Strip dies on a common thin lid: what a nearby edge does to their resistances

The model and its conventions

Two dies are bonded to the underside of a CVD diamond spreader, which acts as their common lid. The lid has thickness t, width w and in-plane conductivity k. The coordinate x runs along its length. Five premises define the model:

• The state is steady, and k is constant.
• The lid is thin: its temperature is taken as uniform through t.
• Each die spans the full width w, has length a along x, and delivers its power uniformly over its footprint.
• The whole upper face loses heat to a coolant with constant coefficient h.
• The side faces, the end faces and the uncovered underside are insulated.

Let θ(x) be the temperature rise of the lid above the coolant. The resistance Rᵢⱼ is the mean of θ over footprint i per watt delivered by die j. Bond layers and die interiors lie outside this definition.

A heat balance on a slice of lid between the sources gives

  k t θ″ = h θ, with decay length L = √(k t/h).

Step 1. A lid without edges

Put a line source of power P at x′ on a lid that extends without end in both directions.

Stop and predict: how does the power divide, and what amplitude follows?

By symmetry, half of P flows each way. The bounded solution is θ = A exp(−|x − x′|/L), so k t w A/L = P/2. With k t = h L² this becomes

  θ(x) = P exp(−|x − x′|/L)/(2whL).

Now spread P uniformly over a strip of length a centred at x = 0, and write u = a/(2L). Integration over the source gives, inside the footprint,

  θ(x) = P [1 − exp(−u) cosh(x/L)]/(hwa).

The mean of cosh(x/L) over the footprint is sinh(u)/u. The mean self-resistance is therefore

  R_self = [1 − (L/a)(1 − exp(−a/L))]/(hwa).

For a second strip at centre distance d ≥ a, the footprints do not overlap, and |x − x′| has one sign throughout. Averaging over the source gives one factor sinh(u)/u, and averaging over the receiver gives another:

  R_mut = exp(−d/L) S²/(2whL), with S = sinh(u)/u.

Both formulas hold for the lid without edges.

Step 2. A lid with an edge close to a die

Now let the lid begin at an insulated edge, x = 0, and extend without end towards positive x. The centre of die 1 is at x₁, and that of die 2 is at x₂ = x₁ + d.

The lid has w = 10 mm and t = 0.5 mm. Each die has a = 4 mm, and the centres are d = 6 mm apart. The gap between the lid edge and the near side of die 1 is 0.5 mm, so x₁ = 2.50 mm. Die 1 delivers 30 W and die 2 delivers 20 W.

The conductivity is an assumed k = 1500 W/(m K), and the cooling coefficient is an assumed h = 20000 W/(m² K). The temperatures below are therefore results of this model spreader. They follow from L = 6.12 mm.

The question is the mean lid temperature rise over die 1.

WRONG ATTEMPT: the next three lines contain an error

Wrong line 1. "A source warms the lid as exp(−|x − x′|/L), since L is the decay length of this lid."

Wrong line 2. "The edge merely ends the lid, so I cut the curve off at x = 0 and keep R_self and R_mut."

Wrong line 3. "R_self = 0.332 K/W and R_mut = 0.159 K/W, so die 1 sits at P₁R_self + P₂R_mut = 13.1 K above the coolant."

The value 13.1 K is wrong for this lid.

Step 3. The symptom

Stop and predict: how much heat must the coolant collect from the upper face?

In the steady state, with every other exit insulated, it must collect all of P₁ + P₂ = 50 W. Test the cut-off curve against this demand.

For a line source at x′, the curve without edges places part of its heat loss at x < 0, where this lid has no material. That part is

  (1/(2L)) ∫ from −∞ to 0 of exp(−(x′ − x)/L) dx = ½ exp(−x′/L).

Averaging over a footprint centred at xᵢ turns it into ½ S exp(−xᵢ/L). The two dies together are short by

  P_missing = ½ S [P₁ exp(−x₁/L) + P₂ exp(−x₂/L)] = 12.7 W.

That is 25.4 % of the power supplied. The wrong attempt breaks the energy balance.

Step 4. The faulty line

Stop and predict: which of the three lines lets this heat escape?

Look at the slope of the cut-off curve at the edge. For a line source at x′ > 0,

  k t w θ′(0) = ½ P exp(−x′/L).

The heat current towards negative x is k t w θ′. The curve thus sends exactly the missing heat out through an end face that is insulated.

Wrong line 2 is the faulty one. Cutting off the curve leaves the differential equation satisfied for x > 0, but it violates the edge condition θ′(0) = 0. Wrong line 1 names the correct decay length, yet a decay length alone does not fix the solution. The heat that reaches the edge must return into the lid.

Step 5. The mended derivation

Keep the line-source solution and add a solution of k t θ″ = h θ that has no source in the lid and stays bounded as x → ∞. This has the form B exp(−x/L):

  θ(x) = P exp(−|x − x′|/L)/(2whL) + B exp(−x/L).

Stop and predict: is B positive or negative?

The first term has slope P exp(−x′/L)/(2whL²) at x = 0, and the second has slope −B/L. Their sum must vanish, so

  B = P exp(−x′/L)/(2whL) > 0.

The mended field is

  θ(x) = P [exp(−|x − x′|/L) + exp(−(x + x′)/L)]/(2whL).

The second term is the field of an equal source at −x′, the mirror image of the first in the edge. It is the reflected heat. Its loss over x > 0 is ½ P exp(−x′/L), which closes the energy balance.

Next, average over the footprints. Since x + x′ is positive throughout the lid, the reflected term separates into two factors, and each average again supplies one S:

  R₁₁ = R_self + S² exp(−2x₁/L)/(2whL)
  R₂₂ = R_self + S² exp(−2x₂/L)/(2whL)
  R₁₂ = R₂₁ = R_mut + S² exp(−(x₁ + x₂)/L)/(2whL)

Every added term is positive, so the wrong attempt underestimates each resistance.

Step 6. A check with the die flush at the edge

Let die 1 touch the edge, so that x₁ = a/2.

Stop and predict: what do the die and its mirror image form together?

They form one strip of length 2a and power 2P on a lid without edges. Its mean rise per watt of the real die is twice R_self evaluated at length 2a:

  [1 − (L/(2a))(1 − exp(−2a/L))]/(hwa).

The mended R₁₁ must give the same. Write E = exp(−a/L). At x₁ = a/2 the reflected term becomes

  S² E/(2whL) = (L/(2a))(1 − E)²/(hwa).

Adding R_self gives

  [1 − (L/a)(1 − E) + (L/(2a))(1 − E)²]/(hwa) = [1 − (L/(2a))(1 − E²)]/(hwa).

Since E² = exp(−2a/L), the two routes agree.

Step 7. The size of the error

For the spreader of Step 2, the values without and with reflected heat are:

  R₁₁: 0.332 K/W becomes 0.519 K/W
  R₂₂: 0.332 K/W becomes 0.359 K/W
  R₁₂: 0.159 K/W becomes 0.229 K/W

The corrected mean rise over die 1 is

  θ₁ = P₁R₁₁ + P₂R₁₂ = 20.2 K.

The wrong attempt gave 13.1 K. It is low by 7.01 K, or 34.8 % of the corrected rise.

Stop and predict: does the relative correction to R₁₂ depend on the spacing d?

Insert x₂ = x₁ + d into the reflected term:

  R₁₂ = R_mut [1 + exp(−2x₁/L)].

The spacing drops out. The factor depends on the position of the die nearer the edge and on L; here it equals 1.44.

The self-resistance of die 1 reacts at least as strongly. R_self is the mean of exp(−|x − x′|/L) divided by 2whL, so it cannot exceed 1/(2whL). Also S ≥ 1. The relative correction to R₁₁, which is S² exp(−2x₁/L)/(2whL R_self), is therefore at least exp(−2x₁/L).

Step 8. Try it yourself

Problem. How far from the edge must the near side of die 1 lie if the reflected heat is to raise neither R₁₁ nor R₁₂ by more than 5 % of its value without edges? Keep k, t, h, w, a and d as in Step 2.

Stop and predict: which of the two resistances sets the distance?

Answer. Call the permitted fraction ε. The mutual resistance requires

  x₁ ≥ (L/2) ln(1/ε) = 9.17 mm.

The self-resistance requires

  x₁ ≥ (L/2) ln[S²/(2whL R_self ε)] = 9.91 mm.

The second distance is the larger, so the self-resistance decides. Subtracting a/2 gives a gap of at least 7.91 mm between the edge and the near side of die 1. For a smaller gap, the reflected term must be kept to meet the stated tolerance.

The relative increase in R₁₁ and R₁₂ due to reflected heat is plotted on a logarithmic scale against the gap between the edge and the near side of die 1, with L = 6.12 mm and a = 4 mm held fixed. Both increases fall exponentially as the gap widens, and that of R₁₁ stays above that of R₁₂. The mutual resistance therefore meets the 5 % tolerance first, at a gap of 7.17 mm, and the self-resistance only at 7.91 mm.

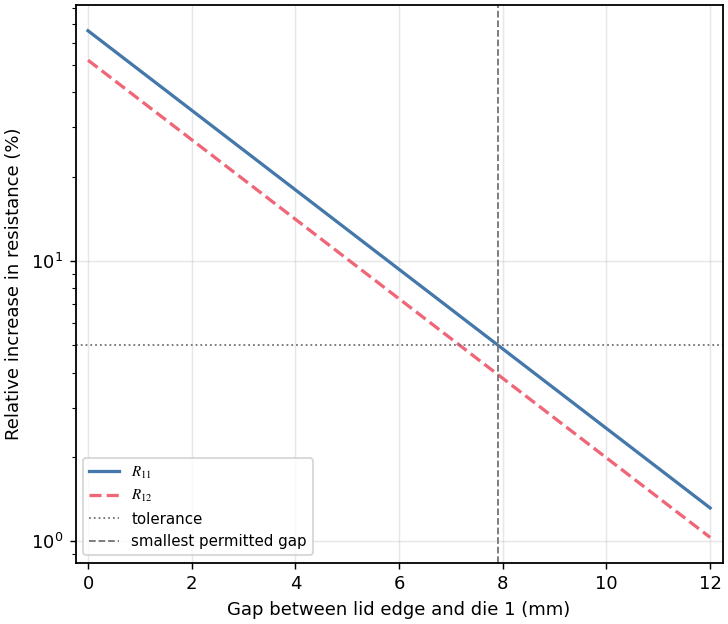

